Dear colleague,

When a parameter moves the node of a trial wavefunction, the variational Monte Carlo estimator of the energy gradient can have a finite mean and an infinite variance. I will derive this for you, construct a polynomial weight that makes the variance finite at the price of a controlled bias, and then put in numbers for the 2s state of hydrogen.

First the premises. I use atomic units, with lengths in bohr and energies in hartree. The vector R collects all electron coordinates, and the Hamiltonian is H = −½∇² + V(R). The trial function Ψ(R) is real and normalisable and depends on a parameter p; with several parameters, the argument applies to each component of the gradient. I write Ψ_p = ∂Ψ/∂p and Z = ∫Ψ² dR. Angle brackets denote an average with the probability density Ψ²/Z, from which we draw N independent samples. The local energy, the logarithmic derivative, the variational energy and a length d are defined by

E_L = HΨ/Ψ,   O = Ψ_p/Ψ,   E = ⟨E_L⟩,   d = |Ψ|/|∇Ψ|.

I assume four things.

(a) Ψ and Ψ_p lie in the domain on which H is self-adjoint, and derivatives with respect to p may be taken under the integral sign.

(b) The node Ψ = 0 is a compact surface on which ∇Ψ does not vanish, and Ψ, Ψ_p and V are smooth in a neighbourhood of it.

(c) For each small enough length L, the region d < L is a thin layer around the node. Outside this layer E_L, O and their product have finite second moments.

(d) On some patch of the node, both Ψ_p and ∇²Ψ differ from zero.

The quantity you want is G = dE/dp. Differentiate the identity EZ = ∫ΨHΨ dR. By (a), the right side gives 2∫Ψ_p HΨ dR, while the left gives GZ + 2E∫Ψ_p Ψ dR. Hence

G = (2/Z)∫Ψ_p (H − E)Ψ dR = ⟨X⟩,   X = 2(E_L − E)O.   (1)

The plain estimator of G is the mean of X over the N samples. I treat E as known for now and will show below that estimating it from the same samples leaves the convergence rates unchanged.

To see what X does near the node, put g = |∇Ψ| and s = Ψ/g, so that d = |s|. On the node Ψ = 0, and therefore ∇s = ∇Ψ/g, which is the unit normal. Thus s agrees to first order with the signed distance from the node. By the inverse function theorem and (b), we may use s as one coordinate in a thin enough layer, together with coordinates y along the node. The volume element is dR = J(s,y) ds dy with a smooth positive J. Since Ψ = sg, the probability element and the estimator take the forms

Ψ² dR/Z = s² ρ(s,y) ds dy,   ρ = g²J/Z,   (2)

X = A(s,y)/s²,   A = 2Ψ_p (HΨ − EΨ)/g².   (3)

Both ρ and A are smooth across the node, and I mark their values at s = 0 with a subscript 0.

On the node the terms VΨ and EΨ vanish, leaving HΨ − EΨ = −½∇²Ψ. A change δp displaces the node along its normal by δn, where g δn + Ψ_p δp = 0. The node therefore moves at the rate c = δn/δp = −Ψ_p/g, and

A₀ = −Ψ_p ∇²Ψ/g² = c ∇²Ψ/g.   (4)

You can now read the meaning of premise (d). If the parameter moves the node, O diverges as 1/d. If ∇²Ψ is non-zero there, E_L diverges as 1/d too. Where both happen, A₀ is non-zero and X diverges as 1/d². For an eigenfunction of H, the local energy is constant and A vanishes.

The first two moments of X involve two integrals along the node, which I expand in powers of s:

W(s) = ∫ρA dy = W₀ + W₁s + W₂s² + …,

U(s) = ∫ρA² dy = U₀ + U₁s + ….

By (2) and (3), the layer contributes ∫W(s) ds to ⟨X⟩ and ∫U(s) s⁻² ds to ⟨X²⟩, both taken from −L to L. In the first moment the factor s² of the probability cancels the divergence of X, so the mean exists and converges absolutely. In the second moment a factor s⁻² survives. Premise (d) makes U₀ positive, so this integral diverges: the variance is infinite.

The tail of the distribution tells us how the sample mean converges nonetheless. For a large threshold t, the condition |X| > t confines a point of the layer to small s, and to leading order it reads |s| < (|A₀|/t)^(1/2). Integrating s² over this interval gives (2/3)(|A₀|/t)^(3/2). By (c) and Markov's inequality applied to X², the region outside the layer adds a probability of order t⁻² at most. Hence, as t → ∞,

Prob(|X| > t) ≈ C t^(−3/2),   C = (2/3)∫ρ₀|A₀|^(3/2) dy.   (5)

This is the tail of a probability density (3/2)C t^(−5/2). The same calculation, restricted to the parts of the node where A₀ is positive or negative, gives the two signed tails with the same exponent.

Now consider the characteristic function φ(k) = ⟨exp[ik(X − G)]⟩ at small k. A shift by G does not change the leading tail, and any bounded range of X contributes to 1 − Re φ at order k². The leading term therefore comes from (5):

1 − Re φ(k) ≈ (3/2)C ∫₀^∞ (1 − cos kt) t^(−5/2) dt = √(2π) C |k|^(3/2).

For the last step I rescaled t by |k| and integrated by parts twice, which turns the integral into 4/3 times the Fresnel integral ∫₀^∞ t^(−1/2) cos t dt = √(π/2). Because X − G has zero mean, Im φ vanishes faster than k and does not affect |φ| at this order. The error of the mean of N independent samples has the characteristic function φ(k/N)^N, whose modulus for large N is

exp(−|σ_N k|^(3/2)),   σ_N = (2π)^(1/3) C^(2/3) N^(−1/3).   (6)

The generalised central limit theorem applies to independent, identically distributed variables with these power-law tails. It states that the error divided by σ_N tends in distribution to a stable law of index 3/2. The plain estimator thus converges as N^(−1/3), and to halve its width you need eight times as many samples.

To obtain a finite variance, keep the same samples and replace X by

X_ε = f(d/ε) X,

where ε < L is a length of our choice. I take f(x) to be bounded and even, equal to 1 for |x| ≥ 1, and vanishing at least as fast as x² at the origin. Evenness lets us write f(s/ε) for f(d/ε). The new estimator is the sum of X_ε over all samples, divided by N.

Its bias B = ⟨X_ε⟩ − G comes from |s| < ε, since X is unchanged elsewhere. Substituting s = εx gives

B = ε ∫₋₁¹ [f(x) − 1] W(εx) dx.   (7)

Insert the expansion of W. The odd powers integrate to zero because f is even, which expresses a cancellation between the two sides of the node. What remains is

B = 2m₀W₀ε + 2m₂W₂ε³ + O(ε⁵),   mₙ = ∫₀¹ xⁿ [f(x) − 1] dx.   (8)

Here and below, O followed by a bracket denotes the order of a remainder.

The layer's contribution to the second moment is ∫f(s/ε)² U(s) s⁻² ds. The term U₁s gives an odd integrand and drops out. The terms of U beyond it cancel the factor s⁻² and give a result that stays bounded as ε → 0. The term U₀ gives (2U₀/ε)∫₀¹ f² x⁻² dx from |s| < ε, and 2U₀(1/ε − 1/L) from the rest of the layer. The outer region and the squared mean are bounded too, so

Var X_ε = 2KU₀/ε + O(1),   K = 1 + ∫₀¹ f(x)² x⁻² dx.   (9)

For independent samples, the mean square error of the estimator is B² + (Var X_ε)/N.

Suppose you simply set X to zero for d < ε. Then m₀ = −1 and K = 1, and the leading terms of the mean square error are 4W₀²ε² + 2U₀/(Nε). For W₀ ≠ 0 their sum is smallest at ε³ = U₀/(4W₀²N), and the root-mean-square error falls as N^(−1/3). The sharp cut makes the variance finite but leaves the rate of convergence as it was.

Equation (8) shows how to do better: choose f so that m₀ = 0, which removes the linear bias whatever the value of W₀. I also require f(1) = 1 and f′(1) = 0, so that the weight joins the outer region with a continuous value and slope. Three conditions call for three coefficients. With f = αx² + βx⁴ + γx⁶ they read

α + β + γ = 1,   2α + 4β + 6γ = 0,   α/3 + β/5 + γ/7 = 1.

The first two give α = 2 + γ and β = −1 − 2γ. The third then becomes 7/15 + 8γ/105 = 1, so γ = 7, and

f(x) = 9x² − 15x⁴ + 7x⁶   for x = d/ε < 1.   (10)

Its derivative is 6x(1 − x²)(3 − 7x²), so f rises from zero to a maximum of 81/49 at x² = 3/7 and then falls to 1. The excess weight in the outer part of the interval replaces, at order ε, what is removed close to the node.

The two constants we need follow by integrating term by term:

m₂ = 9/5 − 15/7 + 7/9 − 1/3 = 32/315,

K = 1 + ∫₀¹ (9x − 15x³ + 7x⁵)² dx = 5.264.

Equations (8) and (9) become

B = bε³ + O(ε⁵),   b = 2m₂W₂,   (11)

Var X_ε = v/ε + O(1),   v = 2KU₀.   (12)

The bias is now of third order in ε, while the variance still grows as 1/ε.

To choose ε, minimise the sum of the leading terms of the mean square error,

M(ε) = b²ε⁶ + v/(Nε).

I assume b ≠ 0, and N large enough for the minimum to lie below L. Setting the derivative to zero gives 6b²ε⁵ = v/(Nε²), so the best width is

ε* = [v/(6b²N)]^(1/7).   (13)

At this width the variance term is six times the squared bias. Hence M = 7b²ε*⁶, and the root-mean-square error is

√M = √7 |b|^(1/7) [v/(6N)]^(3/7).   (14)

The width should shrink as N^(−1/7), and the error then falls as N^(−3/7), faster than the N^(−1/3) of the plain estimator.

The shape of the error distribution changes as well. The ratio f/x² falls from 9 to 1 between x = 0 and x = 1 and is below 1 beyond, so |X_ε| is at most 9 max|A|/ε² in the layer. At ε* this bound grows as N^(2/7), whereas the standard deviation of the sum of the samples, (Nv/ε*)^(1/2), grows as N^(4/7). Outside the layer the distribution is fixed and has a finite second moment. Lindeberg's condition is therefore met, and the error becomes normally distributed for large N, with its centre displaced from zero by 1/√6 of a standard deviation.

I still owe you the effect of estimating E. Replacing E by the sample mean Ē of the local energy changes either estimator by −2(Ē − E) times the sample mean of fO, with f = 1 for the plain one. Both E_L and O diverge no faster than 1/|s|, so by (2) and (c) they have finite second moments. The ordinary central limit theorem then makes Ē − E of order N^(−1/2), and the mean of fO stays bounded in probability. The change is of order N^(−1/2), which vanishes faster than both (6) and (14).

Now for hydrogen, with V = −1/r. Take the trial function

Ψ = (r − a) exp(−r/2),

whose parameter p is the node radius a, and write u = r − a. The radial Laplacian Ψ″ + 2Ψ′/r gives

HΨ = −Ψ/8 + (a − 2) exp(−r/2)/(2r),

so that

E_L = −1/8 + (a − 2)/(2ru),   O = −1/u.

At a = 2 the function is the 2s eigenstate, with energy −1/8. The angular factor 4π cancels from all averages, and I drop it from Z. Using ∫₀^∞ rⁿ exp(−r) dr = n!, we find

Z = 2(a² − 6a + 12),   E = −1/8 − Δ,   Δ = (a − 2)²/(2Z).

Since Δ cannot be negative, the 2s state is the energy maximum along this family. Differentiating E gives the gradient that the sampling should reproduce,

G = 2(a − 2)(a − 6)/Z².

The radial probability density is q = r²u² exp(−r)/Z, and (1) gives

X = −(a − 2)/(ru²) − 2Δ/u.

Thus A₀ = (2 − a)/a. This agrees with (4), because the node moves at the rate c = 1 and ∇²Ψ/g = 2/a − 1 on it.

The length d is |u|/|1 − u/2|. For u < 2 we have

s = u/(1 − u/2),   u = s/(1 + s/2),   du/ds = (1 + s/2)⁻².

Going inward from the node, d rises to 2a/(2 + a) at the nucleus, and for u > 2 it exceeds 2. For L < 2a/(2 + a), the region d < L is therefore a single shell around the node. At the nucleus E_L and X diverge as 1/r, which the factor r² in q makes square-integrable. The premises hold for any positive a other than 2.

I take an assumed node radius of a = 3 bohr. Then Z = 6, Δ = 1/12, E = −0.208 hartree and G = −0.167 hartree per bohr. The integrands of the first two moments are

qX = −(e⁻³/6)(3 + 5u/2 + u² + u³/6) exp(−u),

qX² = (e⁻³/6)(1 + ru/6)² exp(−u)/u².

The first expands as −(e⁻³/6)(3 − u/2), with no term in u² and a remainder of order u³. Insert u = s − s²/2 + … and multiply by du/ds = 1 − s + 3s²/4 + … to obtain

W(s) = −(e⁻³/6)(3 − 7s/2 + 3s² + …),

so W₂ = −e⁻³/2. Likewise U(s) = s² qX² du/ds gives U₀ = e⁻³/6. The integral of ρ₀ over the node is the limit of q/s², which is (3/2)e⁻³, and |A₀| = 1/3. Equations (5), (11) and (12) then give, in atomic units,

C = e⁻³/3^(3/2) = 0.00958,   b = −m₂e⁻³ = −0.00506,   v = Ke⁻³/3 = 0.0874.

You can compare the leading terms with the full bias and variance. I obtain these by quadrature, the bias from (7) and the variance from ∫f² qX² dr − (G + B)², so they contain no sampling noise. In atomic units:

ε = 0.4:  B = −3.42 × 10⁻⁴, bε³ = −3.24 × 10⁻⁴;  variance = 0.200, v/ε = 0.218

ε = 0.2:  B = −4.10 × 10⁻⁵, bε³ = −4.05 × 10⁻⁵;  variance = 0.418, v/ε = 0.437

ε = 0.1:  B = −5.07 × 10⁻⁶, bε³ = −5.06 × 10⁻⁶;  variance = 0.855, v/ε = 0.874

ε = 0.05:  B = −6.33 × 10⁻⁷, bε³ = −6.32 × 10⁻⁷;  variance = 1.73, v/ε = 1.75

Between the last two lines, halving ε divides the bias by about eight and about doubles the variance, as (11) and (12) require.

For a run of N = 10⁶ samples, (13) gives ε* = 0.344 bohr, and (14) predicts a root-mean-square error of 5.44 × 10⁻⁴ hartree per bohr. Quadrature at this width gives a bias of −2.14 × 10⁻⁴ and a standard deviation of the mean of 4.85 × 10⁻⁴, which combine to a root-mean-square error of 5.31 × 10⁻⁴, all in hartree per bohr.

The width ε is varied in the figure at fixed a = 3 bohr and N = 10⁶, which shows the magnitude of the bias, the standard deviation of the mean and the root-mean-square error from quadrature, together with the leading-order result √M(ε). Sampling noise, growing roughly as ε^(−1/2) as the layer narrows, dominates at small widths, while the bias, growing roughly as ε³, dominates at large ones. You can see that the minimum between the two regimes lies close to the ε* of (13).

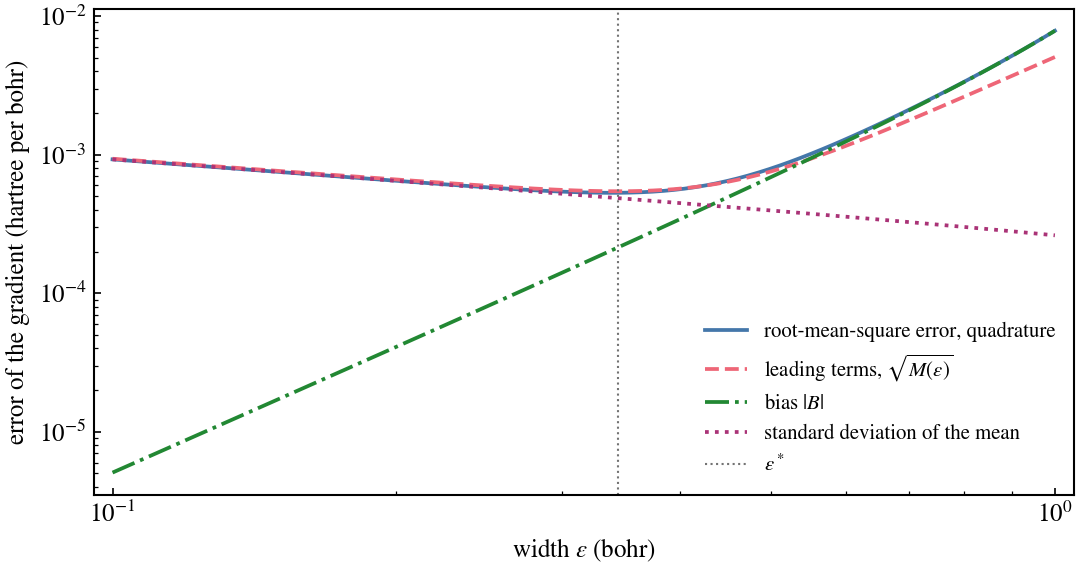

The plain estimator with the same N has the stable width σ_N = 8.32 × 10⁻⁴ hartree per bohr from (6), and an infinite root-mean-square error. Let δ be ten times the regularised error just found. A single sample with |X| > Nδ = 5310 hartree per bohr contributes more than δ to the plain mean by itself. By (5), the probability that a run contains at least one such sample is, to leading order, 1 − exp[−NC(Nδ)^(−3/2)], or 2.4 percent. With the polynomial weight, a sample that approaches the node instead tends to the finite value 9A₀/ε*² = −25.4 hartree per bohr.